Dear colleague,

The Plesset–Zwick law for the radius of a vapour bubble in uniformly superheated liquid,

$$R_0(t)=2\sqrt{\frac{3}{\pi}}\;\mathrm{Ja}\,\sqrt{\alpha_l t},\qquad \mathrm{Ja}=\frac{\rho_l c_l\,\Delta T}{\rho_v h_{fg}},\tag{1}$$

assumes that the cooled layer of liquid around the bubble is thin compared with the radius. In this letter I drop that assumption and keep the others. The first correction replaces the Jakob number $\mathrm{Ja}$ by $\mathrm{Ja}+4/9$. It leaves the power of $t$ unchanged, so waiting longer does not remove it. For a model liquid that stands in for your methanol at 10 K of superheat, with the assumed parameters listed below, it raises the radius by 2.79 %.

## Premises

I write $\rho_l$, $c_l$ and $k_l$ for the density, specific heat and thermal conductivity of the liquid, and $\alpha_l=k_l/(\rho_l c_l)$ for its thermal diffusivity. The vapour density is $\rho_v$ and the latent heat per unit mass is $h_{fg}$. The superheat $\Delta T$ is the excess of the distant liquid's temperature over $T_s$, the saturation temperature at the distant pressure. A dot is a time derivative, and a subscript 0 marks a result of the thin-layer assumption. Four other premises stand behind (1).

1. The bubble is a sphere that grows from zero radius at $t=0$ in an unbounded pure liquid, initially at rest at $T_s+\Delta T$, without gravity. For your evaporator this means a bubble far from the silicon walls. The walls set the superheat, and no property of silicon enters.
2. The liquid is incompressible and has constant properties. Heat moves through it by conduction and with the flow, and there is no viscous heating.
3. The vapour and the interface stay at $T_s$, the vapour density is constant, and all the heat conducted to the interface goes into evaporation.
4. The density ratio $\epsilon=\rho_v/\rho_l$ is set to zero in the velocity of the liquid.

I carry $\epsilon$ through the equations so that I can later compare its effect with that of the layer thickness.

Mass conservation at the interface gives the liquid there a velocity $(1-\epsilon)\dot R$, and incompressibility makes the velocity fall as $1/r^2$ with the distance $r$ from the centre. The scaled temperature $\theta=(T-T_s)/\Delta T$ then obeys

$$\frac{\partial\theta}{\partial t}+(1-\epsilon)\frac{R^2\dot R}{r^2}\frac{\partial\theta}{\partial r}=\frac{\alpha_l}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial\theta}{\partial r}\right),\tag{2}$$

with $\theta=0$ at $r=R$, and $\theta=1$ far away and at $t=0$. The heat balance at the interface, $\rho_v h_{fg}\dot R=k_l\,\partial T/\partial r$, becomes

$$\dot R=\mathrm{Ja}\,\alpha_l\left.\frac{\partial\theta}{\partial r}\right|_{r=R}.\tag{3}$$

## Where the thin layer enters

Label each spherical shell of liquid by $x=(r^3-R^3)/3$, the volume between it and the interface divided by $4\pi$. Then $\partial/\partial r=r^2\,\partial/\partial x$, and the time derivative at fixed $r$ equals the one at fixed $x$ minus $R^2\dot R\,\partial/\partial x$. Equation (2) turns into

$$\frac{\partial\theta}{\partial t}-\epsilon R^2\dot R\,\frac{\partial\theta}{\partial x}=\alpha_l\frac{\partial}{\partial x}\left[R^4\left(1+\frac{3x}{R^3}\right)^{4/3}\frac{\partial\theta}{\partial x}\right].\tag{4}$$

With $\epsilon=0$ the flow has disappeared, because each shell keeps its label as it moves. The coefficient inside the bracket is $r^4$. One factor $r^2$ is the area through which the heat passes. The other arises because a shell of given volume is thinner where its area is larger.

**The thin-layer assumption is the replacement of $r^4$ by $R^4$ in (4).** It gives every shell the conductance that it would have if it lay on the bubble's surface.

After this replacement, and with $\epsilon=0$, the new time variable $\tau=\int_0^t R^4\,dt'$ reduces (4) to the plane diffusion equation $\partial\theta/\partial\tau=\alpha_l\,\partial^2\theta/\partial x^2$. The solution that meets our conditions is

$$\theta=\operatorname{erf}\frac{x}{2\sqrt{\alpha_l\tau}},$$

and (3) becomes $\dot R=\mathrm{Ja}\,\alpha_l R^2/\sqrt{\pi\alpha_l\tau}$. Since $\dot R=R^4\,dR/d\tau$, this integrates to $R^3=6\,\mathrm{Ja}\sqrt{\alpha_l\tau/\pi}$. Squaring and differentiating with respect to $t$ gives $R\dot R=6\alpha_l\mathrm{Ja}^2/\pi$, whose integral is (1).

We can now ask this solution how thin its own layer is. Define the thickness $\ell$ as the reciprocal of $\partial\theta/\partial r$ at the interface. Equation (3) gives $\ell=\mathrm{Ja}\,\alpha_l/\dot R$, so

$$\frac{\ell_0}{R_0}=\frac{\pi}{6\,\mathrm{Ja}}.\tag{5}$$

The ratio contains no time, since the layer and the bubble both grow as $\sqrt t$. The thin-layer assumption is therefore the condition $\mathrm{Ja}\gg1$. At a distance $\ell_0$ from the interface, the factor $r^4/R^4$ that we replaced by 1 is $1+2\pi/(3\,\mathrm{Ja})$ to first order. To find what this does to the radius we have to solve (4) with the factor in place.

## Keeping the full conductance

The problem contains no length other than $\sqrt{\alpha_l t}$, so I look for a solution of the form

$$R=2\beta\sqrt{\alpha_l t},\qquad \theta=\Theta(w),\qquad w=\frac{x}{R^3},$$

with a constant $\beta$ to be found. Using $\dot R/R=1/(2t)$ and $\alpha_l/R^2=1/(4\beta^2t)$, we see the time cancel from (4), which leaves

$$\frac{d}{dw}\left[(1+3w)^{4/3}\frac{d\Theta}{dw}\right]=-2\beta^2(3w+\epsilon)\frac{d\Theta}{dw}.$$

Now take as the variable $y=1-R/r=1-(1+3w)^{-1/3}$, which runs from 0 at the interface to 1 at infinity. Because $dy=(1+3w)^{-4/3}\,dw$, the square bracket is $d\Theta/dy$, and the equation reads

$$\frac{d^2\Theta}{dy^2}=-2\beta^2\left[\frac{1}{(1-y)^3}-1+\epsilon\right]\frac{d\Theta}{dy}.$$

At the interface $\partial\theta/\partial r=R^{-1}\,d\Theta/dy$, and $R\dot R=2\beta^2\alpha_l$, so the heat balance (3) fixes the starting slope at $2\beta^2/\mathrm{Ja}$. One integration gives

$$\frac{d\Theta}{dy}=\frac{2\beta^2}{\mathrm{Ja}}\,e^{-\beta^2[g(y)+2\epsilon y]},\qquad g(y)=\frac{1}{(1-y)^2}-1-2y=\frac{y^2(3-2y)}{(1-y)^2}.$$

The temperature must rise from 0 to 1 between $y=0$ and $y=1$. This condition is Scriven's relation,

$$\mathrm{Ja}=2\beta^2\int_0^1 e^{-\beta^2[g(y)+2\epsilon y]}\,dy,\tag{6}$$

which holds under premises 1 to 3, whatever the thickness of the layer. In the variable $q=\beta^2[g(y)+2\epsilon y]$ its right side is $2\int_0^\infty e^{-q}\,dq/[g'(y)+2\epsilon]$. At fixed $q$, raising $\beta$ lowers $y$ from 1 to 0, and with it $g'(y)=2/(1-y)^3-2$ from infinity to zero, so the right side rises from 0 to $1/\epsilon$. Equation (6) therefore determines $\beta$ provided $\epsilon\,\mathrm{Ja}=c_l\Delta T/h_{fg}<1$.

To compare it with (1), I define $J=\sqrt{\pi/3}\,\beta$. The radius is then (1) with $J$ in place of $\mathrm{Ja}$, and $R/R_0=J/\mathrm{Ja}$.

## The first correction

Set $\epsilon=0$, as the fourth premise requires. The exponent in (6) becomes a Gaussian if we write $g=3u^2$, that is,

$$u=\frac{y\sqrt{1-2y/3}}{1-y}.$$

As $y$ goes from 0 to 1, $u$ rises from 0 to infinity, and

$$\mathrm{Ja}=2\beta^2\int_0^\infty\varphi(u)\,e^{-3\beta^2u^2}\,du,\qquad \varphi=\frac{dy}{du}=\frac{(1-y)\sqrt{1-2y/3}}{1+z},\tag{7}$$

where $z=y^2/[3(1-y)]$. The numerator of $\varphi$ falls with $y$ and the denominator rises, so $\varphi$ decreases from 1 to 0. With $v=\beta u$ the right side of (7) is $2\beta\int_0^\infty\varphi(v/\beta)\,e^{-3v^2}dv$, which increases from zero to infinity with $\beta$. Each Jakob number therefore has one growth constant.

For large $\beta$ the Gaussian confines $u$ to values of order $1/\beta$. Since $\varphi$ is bounded and has a power series at $u=0$, Watson's lemma lets us integrate that series term by term. Expanding $u(y)$ and inverting, we have

$$u=y+\frac23y^2+\frac{11}{18}y^3+\dots,\qquad y=u-\frac23u^2+\frac{5}{18}u^3+\dots,$$

and hence

$$\varphi(u)=1-\frac43u+\frac56u^2+\dots$$

The integrals of $1$, $u$ and $u^2$ against $e^{-3\beta^2u^2}$ are $\sqrt{\pi/3}/(2\beta)$, $1/(6\beta^2)$ and $\sqrt{\pi/3}/(12\beta^3)$. Putting them into (7) gives

$$\mathrm{Ja}=J-\frac49+\frac{5\pi}{108\,J}+O(J^{-2}).\tag{8}$$

The first term alone reproduces (1), so the thin-layer assumption amounts to setting $\varphi=1$. Solving (8) for $J$, we obtain

$$\boxed{\;\frac{R}{R_0}=1+\frac{4}{9\,\mathrm{Ja}}-\frac{5\pi}{108\,\mathrm{Ja}^2}+O(\mathrm{Ja}^{-3})\;}\tag{9}$$

To first order, then,

$$R=2\sqrt{\frac3\pi}\left(\mathrm{Ja}+\frac49\right)\sqrt{\alpha_l t}.\tag{10}$$

The correction is positive. Every shell has $r>R$ and conducts better than the thin-layer assumption allows, and the bubble grows faster. By (5), the relative correction is $8/(3\pi)$ times $\ell_0/R_0$, so it is of first order in the quantity that we assumed small.

The added length is

$$R-R_0=\frac89\sqrt{\frac{3\alpha_l t}{\pi}}.\tag{11}$$

At this order it depends on the liquid's diffusivity and on the time, and is independent of the superheat, the vapour density and the latent heat.

## The first correction is also a bound

An asymptotic series does not by itself tell you the error at the Jakob number you work at, so I want an inequality as well. One side is immediate. For $u>0$ we have $\varphi<1$, and (7) then gives $\mathrm{Ja}<J$.

For the other side I show that $\varphi$ lies above its tangent at the origin, $1-4u/3$. From the expressions for $\varphi$ and $u$,

$$\varphi+\frac43u=\sqrt{1-\frac{2y}{3}}\left[\frac{1-y}{1+z}+\frac{4y}{3(1-y)}\right].$$

Use $1/(1+z)\ge1-z$ in the first term and $1/(1-y)\ge1+y$ in the second. The square bracket is then at least $1+y/3+y^2$, and

$$\left(\varphi+\frac43u\right)^2\ge1+y^2\left(\frac53-\frac{20}{27}y+\frac59y^2-\frac23y^3\right).$$

For $0<y<1$ the last parenthesis exceeds $5/3-20/27-2/3=7/27$, which is positive. Hence $\varphi>1-4u/3$, and inserting this in (7) gives $\mathrm{Ja}>J-4/9$. Together the two results say that

$$1<\frac{R}{R_0}<1+\frac{4}{9\,\mathrm{Ja}}.\tag{12}$$

Under all four premises, and at every Jakob number, the radius lies above the Plesset–Zwick value (1) and below the corrected value (10).

## Its size in your evaporator

I represent the methanol by a model liquid with the following assumed round parameters. All the numbers from here on belong to that model.

| Parameter | Assumed value |
|---|---|
| $\rho_l$ | 750 kg/m³ |
| $c_l$ | 2800 J/(kg K) |
| $k_l$ | 0.2 W/(m K) |
| $\rho_v$ | 1.2 kg/m³ |
| $h_{fg}$ | 1100 kJ/kg |

The diffusivity is 0.0952 mm²/s. At a superheat of 10 K the Jakob number is 15.9, and by (5) the layer thickness is 3.29 % of the radius.

The first correction in (9) is then 2.79 %, and the second term takes back 0.057 percentage points. Solving (6) numerically with $\epsilon=0$ gives an excess of 2.74 % over the Plesset–Zwick radius.

In lengths, take a bubble at an age of 1 ms. Equation (1) gives it a radius of 303.4 µm and a layer 10.0 µm thick. Equation (11) adds 8.5 µm, and the numerical solution puts the radius at 311.7 µm.

The next table gives the excess $R/R_0-1$ at several superheats, with the same parameters and $\epsilon=0$.

| $\Delta T$ (K) | $\mathrm{Ja}$ | First correction (%) | Both terms of (9) (%) | From (6) (%) |
|---|---|---|---|---|
| 2 | 3.18 | 14.0 | 12.5 | 12.7 |
| 5 | 7.95 | 5.59 | 5.36 | 5.37 |
| 10 | 15.9 | 2.79 | 2.74 | 2.74 |
| 20 | 31.8 | 1.40 | 1.38 | 1.38 |

In each row the last entry is positive and smaller than the first correction, as (12) demands.

## Telling it apart from the density ratio and the interface temperature

A measured radius contains the effects of the other premises too, so you need their dependence on superheat and time to identify this one.

**The density ratio.** Equation (6) already includes it. When $\beta$ is large and $\epsilon\beta$ is small, we can expand $e^{-2\epsilon\beta^2y}\approx1-2\epsilon\beta^2u$ under the Gaussian. This adds $-\tfrac23\epsilon\beta^2=-2\epsilon J^2/\pi$ to the right side of (8). In terms of the Stefan number $\mathrm{Ste}=\epsilon\,\mathrm{Ja}=c_l\Delta T/h_{fg}$, and to first order in both $1/\mathrm{Ja}$ and $\mathrm{Ste}$,

$$\frac{R}{R_0}=1+\frac{4}{9\,\mathrm{Ja}}+\frac{2}{\pi}\,\mathrm{Ste}.\tag{13}$$

Both terms are positive and constant in time, but the thickness term falls as $1/\Delta T$ while the density term rises as $\Delta T$. They are equal at $\mathrm{Ja}=\sqrt{2\pi/(9\epsilon)}$, which in the model is a superheat of 13.1 K. At 10 K the thickness term is the larger, 2.79 % against 1.62 %. Their sum is 4.41 %, and the numerical solution of (6) with the model's density ratio gives 4.38 %.

The figure compares the two correction terms of (13) with the numerical solutions of (6), as the superheat varies and the model's properties stay fixed. With $\epsilon=0$ the excess radius lies below the thickness term, as (12) demands, and approaches it as the superheat rises. With the model's $\epsilon=0.0016$ the excess instead passes through a minimum near 13 K, where the two terms cross, and then rises with the density term.

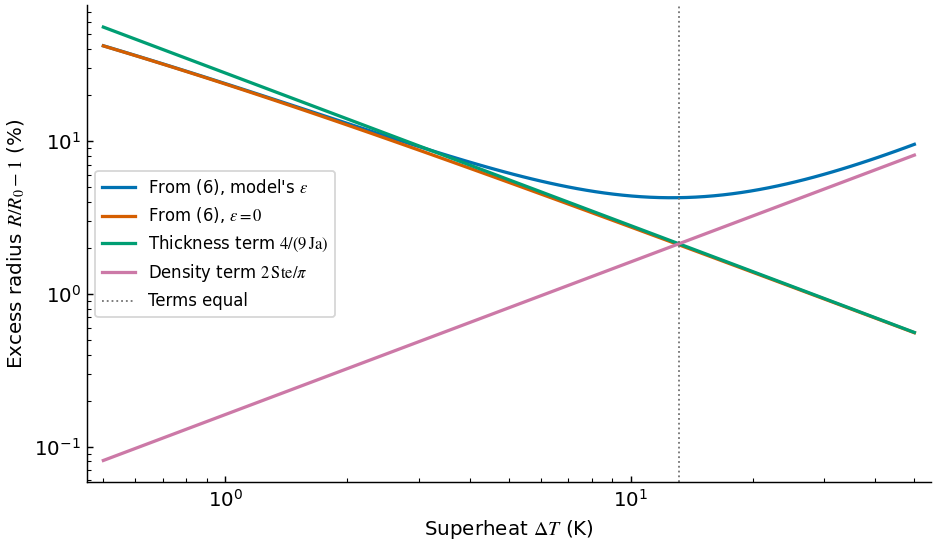

**The interface temperature.** Premise 3 is the one that restricts (1) to late times. For an inviscid liquid with surface tension $\sigma$ and $\epsilon=0$, the Rayleigh equation requires a vapour pressure that exceeds the distant pressure by $\rho_l(R\ddot R+\tfrac32\dot R^2)+2\sigma/R$. Evaluate this on our solution, written as $R^2=St$ with $S=4\beta^2\alpha_l$, and convert it to a temperature with the linearised Clausius–Clapeyron relation, $dT/dp=T_s/(\rho_vh_{fg})$. The interface would have to be warmer than $T_s$ by

$$\Delta T_i=\frac{T_s}{\rho_vh_{fg}}\left(\frac{\rho_lS^2}{8R^2}+\frac{2\sigma}{R}\right).\tag{14}$$

The thickness correction can be put on the same scale. Since $\mathrm{Ja}$ is proportional to the superheat, (10) is the Plesset–Zwick law at a superheat raised by

$$\Delta T_c=\frac49\,\frac{\rho_vh_{fg}}{\rho_lc_l},\tag{15}$$

which is 0.279 K in the model. Thus $\Delta T_i$ subtracts from the driving temperature difference and decays as the bubble grows, whereas $\Delta T_c$ adds to it and stays constant.

With an assumed surface tension of 0.02 N/m and an assumed saturation temperature of 340 K, the two are equal at a radius of 52 µm. At every larger radius $\Delta T_i$ is the smaller, and for the bubble at 1 ms it has fallen to 0.035 K.

## What this means for your curves

Under premises 1 to 3, and with $\mathrm{Ste}<1$, a plot of $R^2$ against $t$ is a straight line whatever the thickness of the layer. Straightness therefore cannot test the thin-layer assumption. The correction is in the slope,

$$S=\frac{12}{\pi}\,\alpha_lJ^2,$$

which it raises by the fraction $8/(9\,\mathrm{Ja})$ to first order, or 5.59 % in the model at 10 K.

If you use (1) to turn that slope into a superheat, you obtain $\Delta T\,J/\mathrm{Ja}$. For a true superheat of 10 K the model returns 10.27 K from the layer thickness alone, and 10.44 K with the density ratio included.

By (15), the first correction acts on the slope at every superheat as would a thermometer that reads low by the fixed amount $\Delta T_c$. At this order a scan of superheat at one pressure cannot separate the two. You can separate them by calibrating the superheat to better than $\Delta T_c$, which is 0.279 K in the model. You can also repeat the scan at a pressure with a different value of $\rho_vh_{fg}/(\rho_lc_l)$: a fixed thermometer offset stays the same, while the thickness correction changes in proportion to that quantity.